# How does Mittleman's principle choose the no-pair projector, and how much does the choice matter?

The no-pair Hamiltonian of $N$ electrons is

$$H_{\rm np}=L_+\Big(\sum_k h_k+\sum_{k<l}V_{kl}\Big)L_+,\qquad L_+=\Lambda(1)\cdots\Lambda(N),$$

where $\Lambda$ projects one electron onto "positive-energy" states. I can take these states from the free Dirac operator, from the Dirac operator with the bare nucleus, or from the Dirac–Fock operator, and each choice defines its own Hamiltonian. Mittleman's principle asks that the energy of a single determinant be stationary under changes of $\Lambda$.

What does this condition fix, and is the stationary point a minimum or a maximum? At which order in $\alpha$ do the choices differ, and how large are the differences for helium-like calcium?

---

## Answer

Stationarity makes the occupied orbitals solve the Dirac–Fock equations. The Dirac–Fock energy is then a maximum over projectors of a minimum over determinants, and the positive-energy projector of the Dirac–Fock operator attains it. For a $1s^2$ determinant your three choices agree through order $\alpha^2$ hartree. The six problems below establish these statements together with their conditions.

**Conventions.** Hartree atomic units are used, so $c=1/\alpha$. The nucleus is a fixed point charge with $Z\alpha<1$, the interaction is $V_{kl}=1/r_{kl}$, and

$$h=\begin{pmatrix}c^2&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&-c^2\end{pmatrix}-\frac Zr$$

includes the rest energy. The wave function is a single determinant, and $\Lambda$ is an orthogonal projector. One-electron states fall into three mutually orthogonal groups:

- occupied orbitals $i$, which lie in the range of $\Lambda$;
- virtual orbitals $v$, which span the rest of that range;
- excluded states $n$, which span the range of $1-\Lambda$.

Problems 1–4 are set in a finite orthonormal basis, so that all operators are matrices. Minima and maxima are local, taken near the solution under study. Problems 5 and 6 use a complete basis and a formal expansion in $\alpha$ at fixed $Z$.

### Problem 1. The energy of a determinant

*Express the no-pair energy through the density matrix $P=\sum_i|i\rangle\langle i|$, and find its change when $P$ becomes $P+\Delta$.*

**Solution.** A determinant $\Phi$ is allowed by $\Lambda$ if $\Lambda P=P$. Then $L_+\Phi=\Phi$, the projectors drop out of $\langle\Phi|H_{\rm np}|\Phi\rangle$, and the Slater–Condon rules give

$$E[P]=\operatorname{tr}(hP)+\tfrac12\operatorname{tr}\big(P\,G[P]\big),\tag{1}$$

$$G[P]_{\mu\nu}=\sum_{\kappa\tau}\big(\langle\mu\kappa|V|\nu\tau\rangle-\langle\mu\kappa|V|\tau\nu\rangle\big)P_{\tau\kappa}.$$

The projector therefore acts on the energy through the constraint $\Lambda P=P$. Define

$$\mathcal E(\Lambda)=\min_{P:\ \Lambda P=P}E[P].$$

The map $G$ is linear, and the symmetry of $V$ under exchange of the electrons gives $\operatorname{tr}(XG[Y])=\operatorname{tr}(YG[X])$. Since $E$ is quadratic in $P$, its expansion ends after two terms:

$$E[P+\Delta]-E[P]=\operatorname{tr}(F\Delta)+\tfrac12\operatorname{tr}\big(\Delta\,G[\Delta]\big),\qquad F=h+G[P].\tag{2}$$

Here $F$ is the Dirac–Fock operator, which acts on the whole one-electron space.

### Problem 2. The stationarity conditions

*Find the conditions under which $P$ minimises the energy at fixed $\Lambda$ and $\mathcal E$ is stationary under rotations of $\Lambda$. Assume that the minimising $P$ varies differentiably with $\Lambda$.*

**Solution.** Mix an occupied orbital $i$ with an unoccupied state $a$, virtual or excluded, by the unitary operator $e^{tX}$ with

$$X=z\,|a\rangle\langle i|-z^*|i\rangle\langle a|.$$

To first order in the real parameter $t$, the density matrix changes by $t[X,P]=t\,(z|a\rangle\langle i|+z^*|i\rangle\langle a|)$. Equation (2) gives

$$\frac{dE}{dt}\Big|_{t=0}=2\operatorname{Re}\big(z^*F_{ai}\big).\tag{3}$$

For $a=v$ the rotation stays inside the range of $\Lambda$. The complex number $z$ is arbitrary, so the minimum at fixed $\Lambda$ requires $F_{vi}=0$.

For $a=n$ the projector itself turns into $e^{tX}\Lambda e^{-tX}$. The new minimiser is the rotated $P$ followed by a readjustment inside the new range. That readjustment contributes nothing at first order, because $F_{vi}=0$. Equation (3) is thus also the derivative of $\mathcal E$, and stationarity requires $F_{ni}=0$.

Together the two conditions say $(1-P)FP=0$. Since $F$ is Hermitian, this is equivalent to

$$[F,P]=0.\tag{4}$$

Diagonalising $F$ within the occupied space gives $F|i\rangle=\varepsilon_i|i\rangle$. These are the Dirac–Fock equations without any projector, and the stationary value of $\mathcal E$ is the Dirac–Fock energy $E_{\rm DF}$.

### Problem 3. When the projector commutes with $F$

*Assume that $F$ has no zero eigenvalue and that the occupied $\varepsilon_i$ are positive. Decide whether (4) determines $\Lambda$, and find a condition that gives $[F,\Lambda]=0$.*

**Solution.** Let $\Lambda_F$ project onto the eigenvectors of $F$ with positive eigenvalues. It contains the occupied orbitals, satisfies both conditions of Problem 2 and commutes with $F$.

Now take a virtual eigenvector $v$ and a negative-energy eigenvector $n$ of $F$, and replace them by

$$|v_\theta\rangle=\cos\theta\,|v\rangle+\sin\theta\,|n\rangle,\qquad |n_\theta\rangle=-\sin\theta\,|v\rangle+\cos\theta\,|n\rangle.$$

The projector changes, while $P$, $F$ and $E$ stay as they were, so (4) still holds. However,

$$\langle n_\theta|F|v_\theta\rangle=(\varepsilon_n-\varepsilon_v)\sin\theta\cos\theta,$$

which is nonzero for small $\theta\ne0$. The rotated projector is stationary and does not commute with $F$. The energy of one determinant leaves the virtual–excluded block of $F$ undetermined.

To fix that block, add one electron in a normalised virtual orbital $v$, with the other orbitals frozen. For $\Delta=|v\rangle\langle v|$ the direct and exchange parts of $\operatorname{tr}(\Delta G[\Delta])$ cancel, and (2) becomes

$$E\big[P+|v\rangle\langle v|\big]=E[P]+\langle v|F|v\rangle.$$

Require this energy, for every $v$, to be stationary under rotations of $v$ into the excluded space. The calculation that led to (3) now gives $F_{nv}=0$. Combined with $F_{ni}=0$, this yields

$$[F,\Lambda]=0.$$

Among the commuting projectors, $\Lambda_F$ is the one that keeps all positive eigenvalues and excludes all negative ones.

### Problem 4. Minimum or maximum?

*Expand the energy to second order about the Dirac–Fock solution and determine the character of the stationary point of $\mathcal E$.*

**Solution.** Use the eigenvectors of $F$ as the basis. A neighbouring determinant is spanned by the vectors

$$|i\rangle+\sum_v x_{vi}|v\rangle+\sum_n y_{ni}|n\rangle.$$

Write $z_{ai}$ for either kind of amplitude. The first-order change of $P$ is $\delta P=\sum_{ai}(z_{ai}|a\rangle\langle i|+\text{h.c.})$. At second order, orthonormalisation moves the weight $|z_{ai}|^2$ from $i$ to $a$. To this order (2) reads

$$E-E_{\rm DF}=\sum_{ai}(\varepsilon_a-\varepsilon_i)|z_{ai}|^2+\tfrac12\operatorname{tr}\big(\delta P\,G[\delta P]\big).$$

Collect the real and imaginary parts of the amplitudes in real vectors $x$ and $y$. The same expression then defines three matrices:

$$E-E_{\rm DF}=\tfrac12x^{\mathsf T}Ax+x^{\mathsf T}By-\tfrac12y^{\mathsf T}Cy.$$

Two premises are needed.

1. $A$ is positive definite: the determinant is stable against excitations to positive-energy virtual orbitals.
2. $C$ is positive definite. This holds if the smallest gap $\varepsilon_i-\varepsilon_n$ exceeds the largest value of the interaction term at $x=0$, $|y|=1$.

The range of a projector near $\Lambda_F$ consists of the vectors $\psi+T\psi$, where $\psi$ is a positive-energy vector and $T$ is a small linear map into the negative-energy space. Let $y_0$ be the part of $T$ that acts on occupied orbitals and $T'$ the part that acts on virtual ones. The allowed determinants are those with

$$y=y_0+T'x.$$

The choice $x=0$ is allowed for every such projector. Its energy is $E_{\rm DF}-\tfrac12y_0^{\mathsf T}Cy_0+O(|y_0|^3)$, so $\mathcal E(\Lambda)\le E_{\rm DF}$ near $\Lambda_F$. For $\Lambda_F$ itself the constraint is $y=0$, and premise 1 puts the minimum at $x=0$, with energy $E_{\rm DF}$. This proves **Mittleman's principle** in its local form:

$$\boxed{\ \max_\Lambda\ \min_{P:\ \Lambda P=P}E[P]=\mathcal E(\Lambda_F)=E_{\rm DF}\ }\tag{5}$$

To find the drop away from the maximum, note that $T'x$ is of second order in small quantities and affects the energy at third order. Minimising over $x$ at $y=y_0$ gives $x=-A^{-1}By_0$, and so

$$\delta E\equiv\mathcal E(\Lambda)-E_{\rm DF}=-\tfrac12\,y_0^{\mathsf T}\big(C+B^{\mathsf T}A^{-1}B\big)y_0.\tag{6}$$

The matrix in brackets is positive definite. A nearby projector that cuts off part of an occupied Dirac–Fock orbital therefore *lowers* the energy. The directions with $y_0=0$ are flat, and they are the rotations of Problem 3.

### Problem 5. The order in $\alpha$

*For a $1s^2$ determinant, let $\Lambda$ be the positive-energy projector of $h+U$, with $U$ a real spherical potential. Find the leading term of $\delta E$ (a) when $U$ leaves the nuclear singularity in place and (b) for free-particle states, $U=Z/r$. Assume that the premises of Problem 4 hold and that $A^{-1}$ stays bounded as $c\to\infty$.*

**Solution.** The two orbitals are

$$\varphi_m=\begin{pmatrix}g(r)\,\chi_m\\ i f(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_m\end{pmatrix},$$

with real $g$, $f$ and orthonormal spin states $\chi_m$. Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, they obey $\varphi_m^\dagger\varphi_{m'}=(g^2+f^2)\,\delta_{mm'}$ at every point. Exchange between the two vanishes, and each orbital's direct and exchange terms with itself cancel. The Dirac–Fock equation becomes

$$(h+J)\varphi=\varepsilon\varphi,\qquad J(r)=\int\frac{|\varphi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

Put $D=J-U$, and let $n$ now denote an eigenvector of $h+U$ with negative energy $E_n$. Taking the product of $(h+U+D)\varphi=\varepsilon\varphi$ with $n$ gives

$$\langle n|\varphi\rangle=\frac{\langle n|D|\varphi\rangle}{\varepsilon-E_n}.$$

Projection removes these components from $\varphi$, so at leading order they are the amplitudes $-y_0$. The gaps in $C$ are of order $c^2$. The matrix $B$, the interaction part of $C$ and the difference between $F$ and $h+U$ carry no such factor. The leading part of (6) is therefore the gap term, summed over both electrons:

$$\delta E=-2\sum_n\frac{|\langle n|D|\varphi\rangle|^2}{\varepsilon-E_n}.\tag{7}$$

**(a)** Let $u$ be the normalised nonrelativistic limit of the upper component of $\varphi$, and assume that $\langle u|\,|\nabla D|^2|u\rangle$ is finite. To first order in $1/c$,

$$\varphi=\begin{pmatrix}u\\ \boldsymbol\sigma\cdot\mathbf p\,u/2c\end{pmatrix},\qquad n=\begin{pmatrix}-\boldsymbol\sigma\cdot\mathbf p\,\xi_n/2c\\ \xi_n\end{pmatrix},$$

where the $\xi_n$ form a complete set of two-component spinors. The matrix element is a commutator:

$$\langle n|D|\varphi\rangle=\frac1{2c}\langle\xi_n|[D,\boldsymbol\sigma\cdot\mathbf p]|u\rangle=\frac i{2c}\langle\xi_n|\boldsymbol\sigma\cdot\nabla D|u\rangle.$$

At leading order the denominator in (7) is $2c^2$. Completeness and $(\boldsymbol\sigma\cdot\nabla D)^2=|\nabla D|^2$ then give

$$\delta E=-\frac{\alpha^4}{4}\,\langle u|\,|\nabla D|^2|u\rangle.\tag{8}$$

The bare-nucleus projector has $U=0$ and $D=J$. The field of a bounded, exponentially decaying density is bounded, so (8) applies to it.

**(b)** For $U=Z/r$, the quantity $|\nabla D|^2$ grows as $Z^2/r^4$ at the nucleus and the mean value in (8) diverges. The sum (7) must then be evaluated without expanding in $p/c$. Define

$$q=\frac pc,\qquad \eta=\sqrt{1+q^2},\qquad w_\pm=\sqrt{\frac{\eta\pm1}{2\eta}}.$$

The free negative-energy states have $E_n=-c^2\eta$ and the form

$$n=\begin{pmatrix}-w_-\,\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi\\ w_+\,\chi\end{pmatrix}e^{i\mathbf p\cdot\mathbf r},$$

and they are summed over spin with the measure $d^3p/(2\pi)^3$. For $p$ of order $c$, the Fourier transform of $D\varphi$ is at leading order that of its singular part, namely $-4\pi Z\,u(0)/p^2$ in the upper component. With $\varepsilon=c^2$,

$$\delta E=-2\int\frac{d^3p}{(2\pi)^3}\,\frac{(4\pi Z)^2|u(0)|^2}{p^4}\,\frac{w_-^2}{c^2(1+\eta)}=-\frac{8Z^2|u(0)|^2}{c^3}\int_0^\infty\frac{dq}{\eta(1+\eta)^2}.$$

The substitution $q=\sinh\tau$ turns the last integral into $\int_0^\infty d\tau/(1+\cosh\tau)^2=1/3$. Hence

$$\delta E=-\tfrac83\,Z^2|u(0)|^2\,\alpha^3.\tag{9}$$

By (8) and (9), the single-determinant no-pair energy equals $E_{\rm DF}$ **through order $\alpha^2$ hartree** for all these projectors. The dependence on the projector starts at $\alpha^3$ for free-particle states and at $\alpha^4$ for bare-nucleus states.

### Problem 6. Helium-like calcium

*For $\mathrm{Ca}^{18+}$, with $Z$ = 20, find the Dirac–Fock energy through first order in the electron interaction. Then evaluate the shifts for the family $U=\lambda J$ and for the free projector, using hydrogenic orbitals, that is, at leading order in $1/Z$.*

**Solution.** Put $\zeta=Z\alpha$ and $\gamma=\sqrt{1-\zeta^2}$. Their values are $\zeta$ = 0.1459 and $\gamma$ = 0.98929.

**The reference energy.** The Dirac $1s$ level of the bare nucleus has energy $c^2\gamma$ and radial probability density proportional to $r^{2\gamma}e^{-2Zr}$. For spherical densities, $1/r_{12}$ averages to the inverse of the larger radius. With radii measured in units of $1/2Z$, the energy through first order in the interaction is

$$E_{\rm DF}-2c^2=2c^2(\gamma-1)+\frac{4Z}{\Gamma(2\gamma+1)^2}\int_0^\infty dt\,t^{2\gamma-1}e^{-t}\int_0^t ds\,s^{2\gamma}e^{-s}.\tag{10}$$

The two terms are -402.153 and 12.599 hartree, and their sum is -389.554 hartree. For $c\to\infty$, equation (10) tends to $-Z^2+5Z/8$.

**Screened and bare-nucleus projectors.** For $U=\lambda J$ one has $D=(1-\lambda)J$. The hydrogenic density is $|u|^2=(Z^3/\pi)e^{-2Zr}$, and Gauss's law gives

$$|\nabla J|=\frac{Q}{r^2},\qquad Q=1-e^{-t}\big(1+t+\tfrac12t^2\big),\qquad t=2Zr.$$

It follows that $\langle u|\,|\nabla J|^2|u\rangle=8Z^4\int_0^\infty e^{-t}Q^2\,dt/t^2$. The integrand splits into three groups:

$$\frac{e^{-t}-2e^{-2t}+e^{-3t}}{t^2}+\frac{2(e^{-3t}-e^{-2t})}{t}+\Big[\big(2+t+\tfrac14t^2\big)e^{-3t}-e^{-2t}\Big].$$

One integration by parts and Frullani's integral give $3\ln3-4\ln2$ for the first group. The second gives $2\ln(2/3)$ and the third $8/27$. Their sum is $8/27-\ln(4/3)$, so (8) becomes

$$\delta E(\lambda)=-2\Big(\frac8{27}-\ln\frac43\Big)(1-\lambda)^2\,\zeta^4.\tag{11}$$

This is a downward parabola with its top at $\lambda=1$, as (5) requires. At that point $\varphi$ is a positive-energy eigenvector of $h+U$, so $y_0=0$. The projector of the local operator $h+J$ thus gives the same energy as $\Lambda_F$. The bare-nucleus projector is the case $\lambda=0$.

**Free projector.** With $|u(0)|^2=Z^3/\pi$, equation (9) gives

$$\delta E=-\frac{8}{3\pi}Z^5\alpha^3.\tag{12}$$

This term treats the orbital momentum $Z$ as small compared with $c$. To keep their ratio $\zeta$ in the sum (7), take $D=-Z/r$, $\varepsilon=c^2$ and the hydrogenic $u$ with its lower component $iZ\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,u/2c$. The Fourier transforms of the upper and lower components of $\varphi/r$ are

$$\frac{4\pi\,u(0)}{p^2+Z^2},\qquad \frac{2\pi Z}{c}\Big[\frac{\arctan(p/Z)}{p^2}-\frac{Z}{p\,(p^2+Z^2)}\Big]\boldsymbol\sigma\cdot\hat{\mathbf p}\,u(0).$$

Their overlap with the free states of Problem 5 gives

$$\delta E=-\frac{16}{\pi}Z^5\alpha^3K(\zeta),\tag{13}$$

$$K(\zeta)=\int_0^\infty\frac{dq}{1+\eta}\left[\frac{w_-\,q}{q^2+\zeta^2}-\frac{\zeta w_+}{2}\Big(\frac{\arctan(q/\zeta)}{q}-\frac{\zeta}{q^2+\zeta^2}\Big)\right]^2.$$

The limit $K(0)=1/6$ reproduces (12). For calcium, numerical integration gives $K$ = 0.0740, so the momentum spread of the orbital reduces the sum (7) to 0.44 times the value (12).

**Results for $\mathrm{Ca}^{18+}$.**

| Quantity | hartree | eV |
|---|---|---|
| Nonrelativistic limit of (10) | -387.5 | -10544 |
| Relativistic part of (10) | −2.05 | −55.9 |
| Shift for $\Lambda_F$ or for $U=J$ | 0 | 0 |
| Shift for the bare nucleus, (11) with $\lambda=0$ | −7.8 × 10⁻⁶ | −2.1 × 10⁻⁴ |
| Shift for free states, $\alpha^3$ term (12) | −1.06 | −28.7 |
| Shift for free states, with orbital momentum kept, (13) | −0.47 | −13 |

Relative to the relativistic part of (10), the free-particle shift (13) is 0.23 and the bare-nucleus shift is 3.8 × 10⁻⁶. Both shifts are negative, so the three projectors in the question order the energy of the calcium determinant as

$$\mathcal E(\Lambda_{\rm free})<\mathcal E(\Lambda_{\rm bare})<\mathcal E(\Lambda_F)=E_{\rm DF},$$

and Mittleman's principle selects the highest of the three.

Compared with the relativistic part of (10), the free-particle shift (13) is a sizeable fraction, while the bare-nucleus shift, (11) with $\lambda=0$, is smaller than (13) by more than four orders of magnitude. The figure shows these magnitudes for helium-like ions as functions of $Z$, with hydrogenic orbitals and with calcium marked at $Z$ = 20. The $\alpha^3$ term (12) lies above (13) throughout, and the gap widens with $Z$ because the orbital momentum is no longer small compared with $c$.

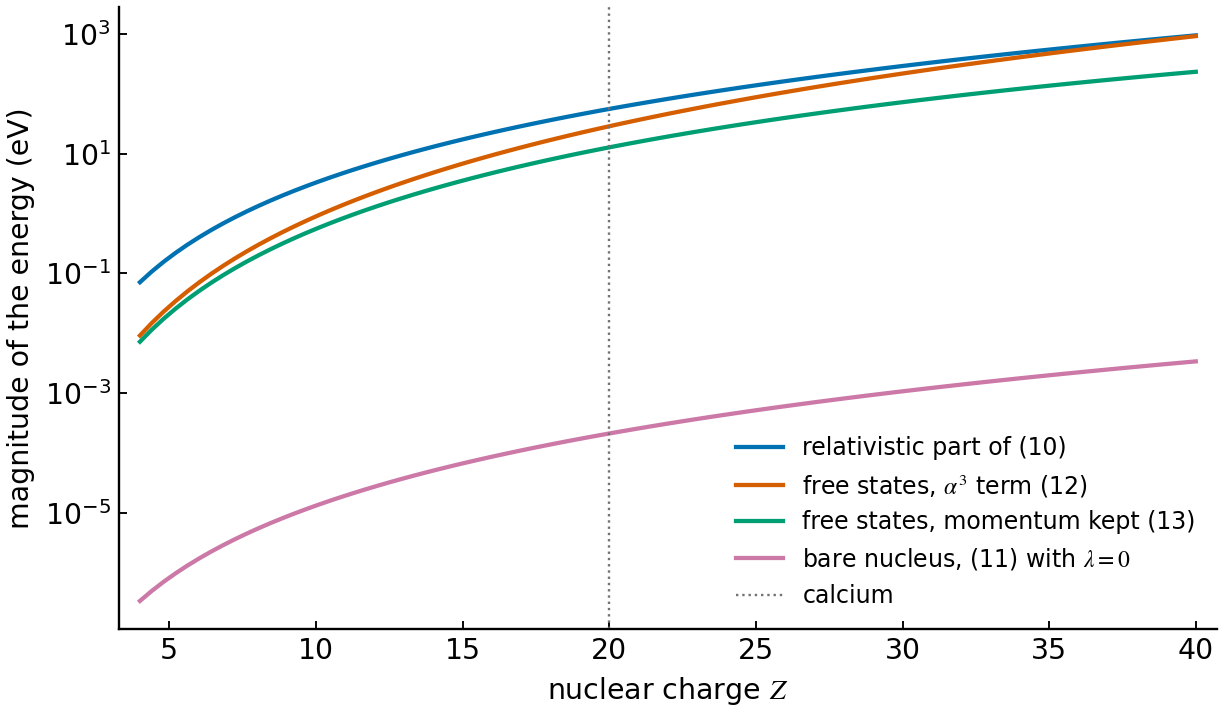

